# Scallop smoothing by isotropic silicon removal

**The result.** The sidewall of an etched via carries a periodic train of circular-arc scallops with pitch $p$ and arc radius $R\ge p/2$. Isotropic removal of a silicon thickness $e$ leaves scallops of the same pitch, with arc radius $\rho=R+e$ and depth

$$d(e)=R+e-\sqrt{(R+e)^2-\frac{p^2}{4}} .$$

For $R+e\gg p$ the depth approaches $p^2/[8(R+e)]$. The ridges between scallops keep a corner at every finite $e$, and the angle of that corner opens towards a flat wall. The comments below supply the steps, each under the phrase it explains.

## Comments on the premises

**"Circular-arc scallops": the coordinates.** Take a plane that contains the via axis. Let $x$ run along the wall in the direction of the axis, and let $y$ point from the open via into the silicon. The arc centres lie at $(np,0)$ for all integers $n$. The wall before removal is the upper envelope of the arcs,

$$f_R(x)=\max_n\sqrt{R^2-(x-np)^2},$$

where the maximum runs over those $n$ with $|x-np|\le R$. The condition $R\ge p/2$ ensures that at least one such $n$ exists for every $x$. Silicon fills $y>f_R(x)$, and the region $y\le f_R(x)$ is open.

**"Depth": what is measured.** The square root is largest for the centre nearest to $x$. Within $|x|\le p/2$ that centre is $n=0$, so $f_R(x)=\sqrt{R^2-x^2}$ there. The wall reaches farthest into the silicon at $x=0$, the trough, where $y=R$. It reaches least far at $x=\pm p/2$, the ridges, where $y=\sqrt{R^2-p^2/4}$. The depth is the difference of these two heights:

$$d_0=R-\sqrt{R^2-\frac{p^2}{4}} .$$

**"Isotropic removal": the rule.** The removal front moves at one speed $v$ for every surface orientation and at every position on the wall. After a time $t$ it has covered the distance $e=vt$. A silicon point is therefore removed when its distance from the original open region is at most $e$. This rule also covers the ridges, where the wall has no unique normal and the instruction "move each point along its normal" is undefined.

**"Periodic train": the ends.** The train is taken as unlimited in $x$. The result then holds for a stretch of wall which the fronts from the top and bottom of the via do not reach.

## Comments on the new radius

**"Arc radius $R+e$": why the arcs stay circular.** Let $S_n$ be the disc of radius $R$ about $(np,0)$ together with everything below it in $y$. Each point of $S_n$ can be written as

$$(np,0)+\mathbf a-(0,s),\qquad |\mathbf a|\le R,\quad s\ge 0 .$$

The open region is the union of all $S_n$, because a point lies below the envelope when it lies below at least one of the arcs.

A point is within $e$ of this union when it is within $e$ of one of its members. It is therefore enough to enlarge each $S_n$ separately. The enlarged set consists of the points

$$(np,0)+\mathbf a+\mathbf b-(0,s),\qquad |\mathbf b|\le e .$$

By the triangle inequality, $|\mathbf a+\mathbf b|\le R+e$. Conversely, any vector $\mathbf v$ with $|\mathbf v|\le R+e$ splits into

$$\mathbf a=\frac{R}{R+e}\,\mathbf v,\qquad \mathbf b=\frac{e}{R+e}\,\mathbf v ,$$

which satisfy $|\mathbf a|\le R$ and $|\mathbf b|\le e$. So $\mathbf a+\mathbf b$ takes every value in the disc of radius $R+e$ and no other value. The enlarged $S_n$ is the same kind of set, with the same centre and the radius $\rho=R+e$.

The new wall is therefore $f_\rho(x)$, the same envelope with $R$ replaced by $\rho$. The pitch is unchanged because the centres have not moved.

**"$R+e$", with a plus sign.** The arc centres lie on the open side of the wall. Removal carries the wall away from them, so the radius grows.

**"Removal of $e$": one pass or several.** The wall after a first removal $e_1$ satisfies the original premises with radius $R+e_1$. A second removal $e_2$ gives the radius $R+e_1+e_2$. The final depth thus depends on the sum of the removals and not on how that sum is divided.

**"A plane that contains the axis": round vias.** The planar argument also holds for a round via whose scallops are rings about the axis. Let a silicon point have cylindrical coordinates $(r,\varphi,z)$ and a point of the open region $(r',\varphi',z')$. Their squared distance is

$$r^2+r'^2-2rr'\cos(\varphi-\varphi')+(z-z')^2\;\ge\;(r-r')^2+(z-z')^2 .$$

Equality holds for $\varphi'=\varphi$. Rotating the open point to the azimuth of the silicon point keeps it in the open region and does not increase the distance. The nearest open point can therefore be sought in the half-plane of the silicon point.

In that half-plane the sets $S_n$ extend below the via axis, where there is no corresponding part of the via. This extension removes no additional silicon. A straight segment from a silicon point to any point below the wall crosses the wall, and the crossing point belongs to the real open region and is at least as near. Here the line of arc centres is taken to lie between the axis and the wall.

## Comments on the depth formula

**"$d(e)$": inserting the new radius.** With $\rho=R+e$, the new trough is at $y=\rho$. The new ridge is where two neighbouring arcs meet. Equal distance from $(0,0)$ and $(p,0)$ requires $x=p/2$, and the circle equation then gives the ridge height

$$g(\rho)=\sqrt{\rho^2-\frac{p^2}{4}} .$$

The difference $\rho-g(\rho)$ is the stated depth.

**Where the ends of the old arcs go.** Label a point on the original central arc by its angle $\theta$ from the $y$ direction, so that $x=R\sin\theta$. The original arc ends at $\theta_0$, with $\sin\theta_0=p/(2R)$. Moving the point along its normal by $e$ brings it to $x=\rho\sin\theta$. The displaced point lies on the new wall as long as $|x|\le p/2$, which means $|\theta|\le\theta_e$ with

$$\sin\theta_e=\frac{p}{2\rho} .$$

For $\theta_e<|\theta|\le\theta_0$ the displaced point has crossed the ridge plane. Another centre is then nearer in $x$, the envelope there is higher, and the displaced point lies in the open region. These end pieces of the old arcs have no image on the new wall: the displaced arcs are trimmed at their intersection.

**"Thickness $e$": the ridge recedes farther.** At fixed $x$ with $|x|<p/2$, the wall height is $\sqrt{\rho^2-x^2}$. Its rate of change with removal is

$$\frac{\partial}{\partial e}\sqrt{\rho^2-x^2}=\frac{\rho}{\sqrt{\rho^2-x^2}} .$$

This rate equals 1 at the trough, exceeds 1 elsewhere and grows with $|x|$. The trough recedes by $e$. At the ridge, integration of the rate $\rho/g(\rho)>1$ gives the recession

$$g(R+e)-g(R)>e .$$

This agrees with the removal rule. The point of the old wall nearest to the new ridge is not the old ridge but the arc point at $\theta_e$, or its mirror image on the neighbouring arc. That point and the new ridge lie on one radius, at distances $R$ and $\rho$ from the centre, so they are separated by $e$.

**The average recession.** The mean wall height over one pitch is

$$m(\rho)=\frac1p\int_{-p/2}^{p/2}\sqrt{\rho^2-x^2}\,dx=\frac{g(\rho)}{2}+\frac{\rho^2}{p}\arcsin\frac{p}{2\rho} ,$$

which follows from the antiderivative $\tfrac12\left[x\sqrt{\rho^2-x^2}+\rho^2\arcsin(x/\rho)\right]$. The mean recession is $m(R+e)-m(R)$. Because every position except the trough recedes by more than $e$, this mean exceeds $e$. In a round via it is the increase of the radius averaged along the axis.

**How fast the depth falls.** For $g>0$, differentiating $d=\rho-g(\rho)$ gives

$$\frac{\mathrm{d}d}{\mathrm{d}e}=1-\frac{\rho}{g}=-\frac{\rho-g}{g}=-\frac{d}{g} .$$

The derivative is negative, so further removal lowers the depth. During the process $d$ decreases and $g$ increases, so each further unit of removal yields a smaller reduction.

## Comments on the large-radius form

**"Approaches $p^2/[8(R+e)]$": the limit with bounds.** Multiply and divide the depth by $\rho+g$. Since $\rho^2-g^2=p^2/4$,

$$d=\frac{p^2}{4(\rho+g)} .$$

For finite $\rho$ we have $g<\rho$, so the denominator is less than $8\rho$. This gives the lower bound $d>p^2/(8\rho)$.

For the upper bound, use $\sqrt{1-u}\ge 1-u$ for $0\le u\le1$, with $u=p^2/(4\rho^2)$. Then $g\ge\rho-p^2/(4\rho)$, and therefore

$$\frac{p^2}{8\rho}<d\le\frac{p^2}{8\rho}\,\frac{1}{1-p^2/(8\rho^2)} .$$

The last factor tends to 1 as $\rho/p\to\infty$, which proves the stated form. The lower bound also shows that the simple form underestimates the depth at every finite $\rho$.

**"$R+e\gg p$": large compared with what.** The correction factor in the bounds contains the ratio $p/\rho$ and no separate ratio $e/R$. The condition compares the new radius with the pitch. It can be met by a large initial radius, by a large removal, or by both together.

## Comments on the ridges

**"Keep a corner": what stays sharp.** For $g>0$, the wall just to the left of the ridge at $x=p/2$ belongs to the central arc and has the slope

$$\left.\frac{d}{dx}\sqrt{\rho^2-x^2}\right|_{x=p/2}=-\frac{p}{2g(\rho)} .$$

By mirror symmetry the slope just to the right is $+p/(2g)$. The slope jumps by $p/g(\rho)$, which is nonzero for every finite $\rho$. The removal therefore does not replace the ridge by a rounded arc.

**"The angle opens": what does change.** The tangent at the ridge is inclined to the $x$ direction by $\theta_e$. Passing over the ridge, the wall turns by $2\theta_e$, and the silicon wedge has the interior angle

$$\beta=\pi-2\theta_e=\pi-2\arcsin\frac{p}{2(R+e)} .$$

As $e$ grows, $\beta$ increases towards $\pi$. In the limiting initial case $R=p/2$, the wedge starts with $\beta=0$, a cusp in the strict sense, and any removal $e>0$ turns it into a corner of finite angle.

**Depth and angle carry the same information.** From $d=\rho(1-\cos\theta_e)$ and $p/2=\rho\sin\theta_e$ it follows that

$$d=\frac p2\tan\frac{\theta_e}{2} .$$

At fixed pitch, a shallower scallop therefore has a blunter ridge.

## Comments on use

**"Arc radius $R$": obtaining it from a depth.** Write $R-d_0=\sqrt{R^2-p^2/4}$ and square both sides. The terms in $R^2$ cancel, and

$$R=\frac{d_0}{2}+\frac{p^2}{8d_0} .$$

The premise $R\ge p/2$ is then met, because $R-p/2=(d_0-p/2)^2/(2d_0)\ge0$. The squaring step is reversible when $R-d_0\ge0$, which is the condition $d_0\le p/2$.

**The removal needed for a chosen depth.** The same relation holds after removal, with $R+e$ and $d$ in place of $R$ and $d_0$. Subtracting the two relations gives

$$e=(d_0-d)\left(\frac{p^2}{8\,d_0\,d}-\frac12\right) .$$

As $d\to0$ the required removal grows without limit. No finite isotropic removal makes the wall flat.

## Numerical illustration

Consider a model silicon via with scallops of pitch $p$ = 1000 nm and an isotropic removal of $e$ = 1000 nm. The initial scallop depth is an assumed parameter, $d_0$ = 200 nm, so the values below belong to this model.

- **Radius.** The relation $R=d_0/2+p^2/(8d_0)$ gives an initial radius of 725 nm. The removal raises it to $\rho=R+e$ = 1725 nm.
- **Depth.** The new ridge height is $g(\rho)$ = 1650.9 nm. The new depth is $d=\rho-g(\rho)$ = 74.1 nm, which is 37.0 % of the initial depth.
- **Bounds.** The large-radius form gives 72.5 nm, below the depth from the full formula. The upper bound is 75.6 nm.
- **Ridge angle.** The interior angle of the silicon ridge opens from 92.8 degrees to 146 degrees.
- **Recession.** The trough recedes by 1000 nm, the ridge by 1125.9 nm and the wall on average by 1038.0 nm. The ridge recedes farther than the trough by 126 nm, which equals the loss of depth $d_0-d$.
- **Trimming.** Of the original arc length, 38.6 % has an image on the new wall. The rest is trimmed away at the ridges.

The scallop depth $d$ is plotted against the removal $e$ from the full formula and from the large-radius form, with the pitch held at 1000 nm and the initial depth at 200 nm. It falls steeply at first and then ever more slowly, while the large-radius form stays below the full formula and draws closer to it as $e$ grows.

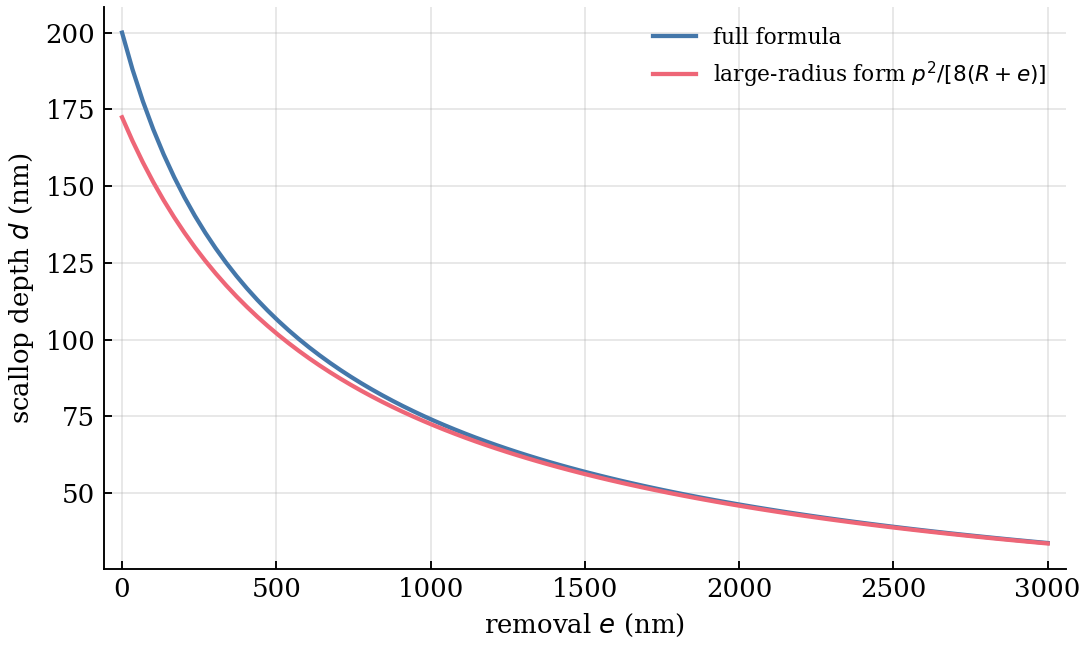

